The factor 1/N! and the entropy of mixing, counted with five molecules

1. The model

I put N classical molecules that do not interact into a vessel of M equal cells. A cell may hold any number of them, and the energy does not depend on where they sit. With labels on the molecules there are M^N arrangements, and the microcanonical postulate gives all of them the same probability. With k the Boltzmann constant, I write the entropy of a single species as

S/k = N ln M + f(N).   (1)

The function f is unknown so far, and I require it to be the same for every vessel. It cancels when one closed vessel changes its size. It does not cancel when two vessels are joined, so I will determine it from joining.

For air I assume a model composition of 4 N₂ molecules to 1 O₂ molecule, with mole fractions x₁ = 0.8 and x₂ = 0.2. A wall separates the gases at first, and both sides have the same density. The smallest system that meets these conditions has five molecules and five cells: n₁ = 4 molecules of N₂ in M₁ = 4 cells on the left, and n₂ = 1 molecule of O₂ in M₂ = 1 cell on the right. I call this the unlike case. In the like case the molecule on the right is N₂ as well.

With f = 0, removing the wall raises S/k by ln(5⁵/4⁴) in both cases. If I multiply all numbers of cells and molecules by λ, this gain is multiplied by λ too. Two samples of the same gas at the same density would then gain an entropy proportional to their size on being joined, and S would not be extensive.

2. What extensivity fixes

For a large system I treat N as continuous and demand S(λM, λN) = λS(M, N) for every λ > 0. Inserting (1), I find that the terms in ln M cancel and leave

f(λN) = λf(N) − λN ln λ.

I set N = 1, rename λ as N and write A for f(1):

f(N) = −N ln N + AN.   (2)

Then S/k = N ln(M/N) + AN, which does have the required scaling.

The same argument applies to structureless particles of mass m in a volume V. Their labelled phase volume below the energy E, in units of h^(3N) with h the Planck constant, is V^N times the volume of a ball in 3N momentum dimensions:

Φ = V^N (2πmE/h²)^(3N/2) / Γ(3N/2 + 1).

Stirling's formula for the gamma function gives

ln Φ = N ln[cV(E/N)^(3/2)] + O(ln N),   c = [4πem/(3h²)]^(3/2),

where e is the base of the natural logarithm. I put S/k = ln Φ + f(N), keep the leading term of ln Φ, and scale E, V and N together. The ratio E/N stays fixed and V takes the place of M, so (2) follows again. If the logarithm is written with E^(3N/2) in place of (E/N)^(3N/2), the function to be added is −(5/2)N ln N + AN. Of this, −(3/2)N ln N belongs to the momentum ball and −N ln N to f.

As a condition on the limit of large N, extensivity leaves open every term that grows more slowly than N. It cannot tell −N ln N + N from −ln N!, and for five molecules I need that distinction.

3. What particle exchange fixes at finite N

I let N molecules of one species move freely between two parts with M₁ and M₂ cells, where M = M₁ + M₂. There are C(N, j) = N!/[j!(N − j)!] ways to choose the j molecules on the left. The probability of finding j there is therefore

P(j) = C(N, j) M₁^j M₂^(N−j) / M^N.   (3)

This is a plain count in which f plays no part. I now require the entropies S₁ and S₂ of the two parts to reproduce it through Boltzmann's relation, P(j) ∝ exp[(S₁ + S₂)/k], with a prefactor independent of j. By (1),

P(j) ∝ M₁^j M₂^(N−j) exp[f(j) + f(N − j)].

For the five-molecule model the table sets the count (3) beside the normalised prediction of f = 0, which is proportional to 4^j.

j | arrangements | P(j) from the count | prediction of f = 0
0 | 1 | 0.00032 | 0.00073
1 | 20 | 0.00640 | 0.00293
2 | 160 | 0.05120 | 0.01172
3 | 640 | 0.20480 | 0.04689
4 | 1280 | 0.40960 | 0.18755
5 | 1024 | 0.32768 | 0.75018

The arrangements add up to 5⁵ = 3125. The count has its maximum and its mean at j = 4, where the densities are equal. The choice f = 0 puts the maximum at j = 5 and the mean at 4.67, so it fails the requirement.

To find the functions that pass, I define g(N) = f(N) + ln N!. Agreement with (3) means that g(j) + g(N − j) does not depend on j. Comparing j = 0 with j = 1 gives

g(N) − g(N − 1) = g(1) − g(0)

for every N ≥ 1. Thus g rises in equal steps, g(N) = aN + b, and

f(N) = −ln N! + aN + b.   (4)

Conversely, with (4) the sum g(j) + g(N − j) equals aN + 2b for every j, so the condition is sufficient as well as necessary. The factorial has come from the binomial coefficient in a count of labelled classical molecules. For large N, Stirling's formula turns (4) into (2) with A = a + 1.

One more requirement fixes b. The undivided vessel comprises all values of j, so its exp(S/k) must equal the sum of exp[(S₁ + S₂)/k] over j. The binomial theorem gives

Σⱼ [M₁^j/j!] [M₂^(N−j)/(N − j)!] = M^N/N!.

The whole carries a factor exp(aN + b) and the sum a factor exp(aN + 2b). Hence b = 0.

With several species the probability of a division is a product of distributions (3), one for each species. The same comparison, made by moving one molecule of species i, gives f = Σᵢ(−ln nᵢ! + aᵢnᵢ). Removing a wall conserves each nᵢ, so the terms aᵢnᵢ cancel from the entropy changes below, and I set them to zero. My working formula is

S = k ln W,   W = M^N / Πᵢ nᵢ!,   N = Σᵢ nᵢ.   (5)

For compartments separated by a wall the weights W multiply.

4. Removing the wall

Before the wall is removed, the like and unlike cases have the same weight,

W = (4⁴/4!)(1¹/1!) = 10.67.

In the unlike case the final weight is 5⁵/(4! 1!) = 130.2. The factorials are the same before and after, so they cancel:

ΔS(unlike)/k = ln(5⁵/4⁴) = 4 ln(5/4) + ln 5 = 2.502.

This is −5(x₁ ln x₁ + x₂ ln x₂), with no use of Stirling's formula.

In the like case the final weight is 5⁵/5! = 26.04. Now 4! 1! has been replaced by 5!, and

ΔS(like)/k = ln[5⁵/(5·4⁴)] = 0.8926.

Both numbers can be read from the labelled arrangements. To restore the unlike initial state, the O₂ molecule must be on the right and all four N₂ on the left. That happens in 256 of the 3125 arrangements, a probability of 0.08192. To restore the like initial state, any one of the five molecules may be on the right. That happens in 1280 arrangements, a probability of 0.4096. In each case ΔS/k is minus the logarithm of the probability. The two entropy changes differ by k ln 5, from the five choices of the molecule on the right.

Nothing in this calculation depends on the number five. I take r ≥ 2 compartments at equal density, with nᵢ = xᵢN ≥ 1 molecules in Mᵢ = xᵢM cells, and define σ = −Σᵢ xᵢ ln xᵢ. The initial weight is Πᵢ(Mᵢ^nᵢ/nᵢ!). If each compartment holds a different species, the final weight is M^N/Πᵢ nᵢ!, and

ΔS(unlike) = k Σᵢ nᵢ ln(M/Mᵢ) = −Nk Σᵢ xᵢ ln xᵢ = Nkσ.   (6)

If all hold the same species, the final weight is M^N/N!, and

ΔS(like) = Nkσ − k ln(N!/Πᵢ nᵢ!).   (7)

To find how (7) grows with N, I use Stirling's formula with Robbins's bounds, valid for integers n ≥ 1:

ln n! = n ln n − n + (1/2) ln(2πn) + ρ(n),   1/(12n + 1) < ρ(n) < 1/(12n).

In (7) the terms n ln n cancel Nkσ, and the terms linear in n cancel among themselves. What remains is

ΔS(like)/k = (1/2) ln[(2πN)^(r−1) Πᵢ xᵢ] + δ,   (8)

with δ = Σᵢ ρ(nᵢ) − ρ(N). Since N ≥ n₁ + 1, the bounds give ρ(n₁) > ρ(N), so 0 < δ < Σᵢ 1/(12nᵢ). At fixed composition the like gases therefore gain an entropy of order k ln N, while the unlike gases gain one proportional to N.

For two compartments the leading term of (8) is (1/2) ln(2πNx₁x₂), and the bound on δ is 1/(12Nx₁x₂). My model air has σ = 0.5004 and gives these values, with entropies in units of k.

N | unlike, from (6) | like, from (7) | leading term of (8) | bound on δ
5 | 2.502 | 0.8926 | 0.8074 | 0.1042
50 | 25.02 | 1.9674 | 1.9587 | 0.0104
500 | 250.2 | 3.1108 | 3.1100 | 0.0010

In every row the like value exceeds the leading term by less than the bound.

The plot below shows both entropy gains against N on logarithmic axes, at fixed x₁ = 0.8 and x₂ = 0.2, with the factorials in (7) continued between integers by the gamma function. The unlike gain is proportional to N, while the like gain rises only from 0.893 k to 3.11 k over the same range. The leading term of (8) lies visibly below the like curve for the smallest systems and merges with it as N grows.

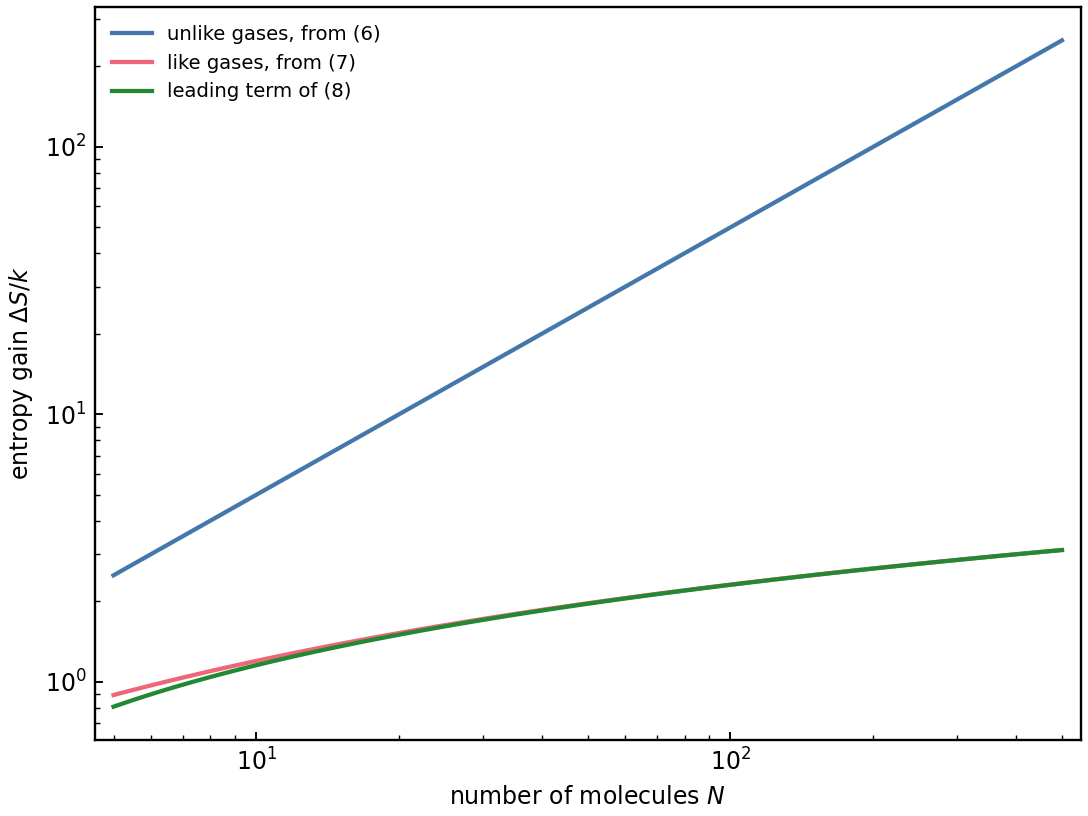

5. The same factor from a count without labels

I inferred (5) from a consistency requirement, and its weights need not be integers. To obtain it from a direct count, I allow at most one molecule in a cell and define a state as the pattern of cell contents, with no labels. The number of patterns is

M!/[(M − N)! Πᵢ nᵢ!] = (M^N/Πᵢ nᵢ!) (1 − 1/M)(1 − 2/M)…(1 − (N − 1)/M).   (9)

At fixed N the product of brackets tends to 1 as M grows, so (5) is the dilute limit of this count.

I keep the five molecules and divide each original cell into q smaller ones. Before the wall is removed there are q·C(4q, 4) patterns. Afterwards there are C(5q, 5) in the like case. The unlike case has 5·C(5q, 5), since the O₂ molecule can be in any of the five occupied cells.

q | ΔS(unlike)/k | ΔS(like)/k
1 | 1.6094 | 0
2 | 2.1972 | 0.5878
10 | 2.4503 | 0.8409
100 | 2.4970 | 0.8876
∞ | 2.5020 | 0.8926

The columns differ by ln 5 = 1.6094 for every q. At q = 1 the like system has a single pattern with or without the wall and gains nothing. As q grows without limit, the two columns tend to the values of section 4.

6. From cells to one mole of gas

I now take ideal gases with classical translation in an isolated vessel of total energy E. The walls between the compartments are fixed and conduct heat, so the gases share their energy and have a common temperature. Equal densities then mean equal pressures. The molecules do not react, and their energy, including rotation and vibration, does not depend on their positions.

Under these premises the labelled phase volume is a product of two factors. The first contains, for each molecule, the volume open to it. The second, K(E), is the integral over all momenta and the sum over all internal states with total energy below E. Because the energy is already shared through the walls, K(E) is the same before and after their removal. It is also independent of how the molecules of a species are divided among the compartments. It therefore cancels from the exchange condition and from ΔS. Equations (3), (4) and (6) to (8) hold with the volumes V and Vᵢ in place of M and Mᵢ, and neither the molecular masses nor the internal levels enter the entropy of mixing.

As a thermodynamic check, I expand each gas reversibly and isothermally from xᵢV to V. With pᵢ = nᵢkT/V′ at the intermediate volume V′, the entropy gain is ∫ pᵢ dV′/T = nᵢk ln(1/xᵢ). The sum over the species is (6).

For 1 mol of my model air, (6) gives

ΔS(unlike) = 4.16 J/K,

which is 0.5004 k per molecule, the same as in the five-cell model. With N₂ on both sides of the same wall, (8) gives

ΔS(like) = 27.4 k = 3.78 × 10⁻²² J/K.

The ratio of the like to the unlike entropy change falls from 0.357 for five molecules to 9.09 × 10⁻²³ for this amount of gas.